If you want to halve the stress swing, doubling the frequency won't do it. Many people expect that because the metal moved per half-cycle does fall as $1/f$. Stress, though, depends on how much metal is missing *per volume*, so you need both panels. They are calculated from a continuum stress-diffusion model of a long copper line at 573 K, with a sinusoidal current peaking at 2 MA/cm² and no dc part.

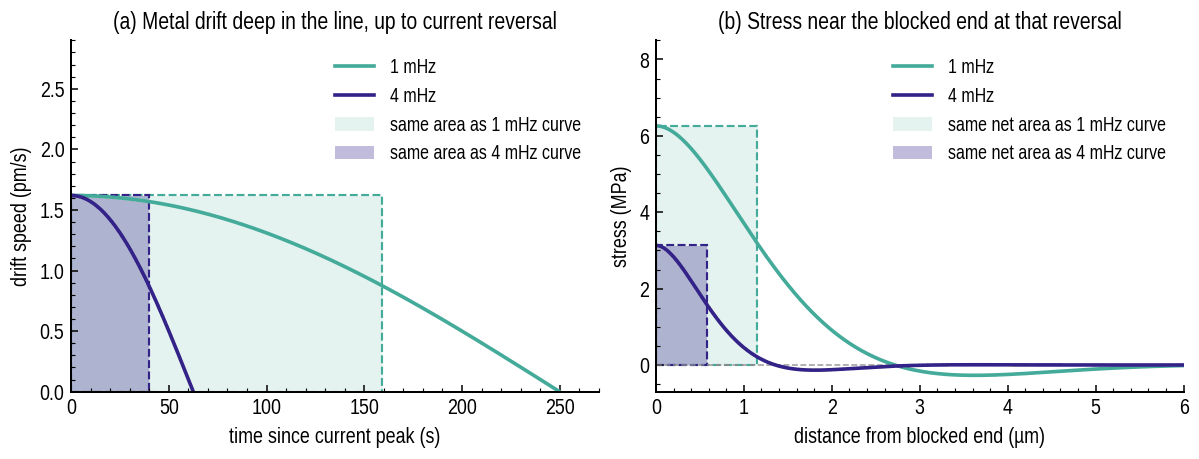

Start with the dashed boxes in (a). They have equal heights, and the teal one is four times as wide, so four times as much metal drifts away from the end at 1 mHz.

That loss has to show up in (b), so the net areas there are also 4:1. Now compare the box *widths* in (b). Divide 4 by their ratio and you have the stress ratio; check it against the heights at the left edge. The slower cycle removes more metal, but stress has had longer to diffuse, so the loss is spread over a deeper layer.

You can get the MPa value the same way. The teal box in (a) is about 1.6 pm/s × 160 s ≈ 0.26 nm of drift. Multiply by the effective modulus, 28 GPa:

$$0.26\ \text{nm}\times 28\ \text{GPa}\approx 7.3\ \text{MPa µm}$$

Divide by the teal box's width in (b), and you should land on the teal curve's left edge. That is the stress at current reversal; the cycle's maximum comes an eighth of a period earlier and is $\sqrt2$ times higher, at both frequencies.

**So for your decision:** to halve the swing, go from 1 to 4 mHz. Going to 2 mHz takes off only about 30%. The diffusivity is poorly known, which shifts the MPa values but not this ratio. Just don't carry the scaling up to clock frequencies: by a few tens of mHz the stressed layer is only about a grain deep, and the uniform-medium model loses its basis.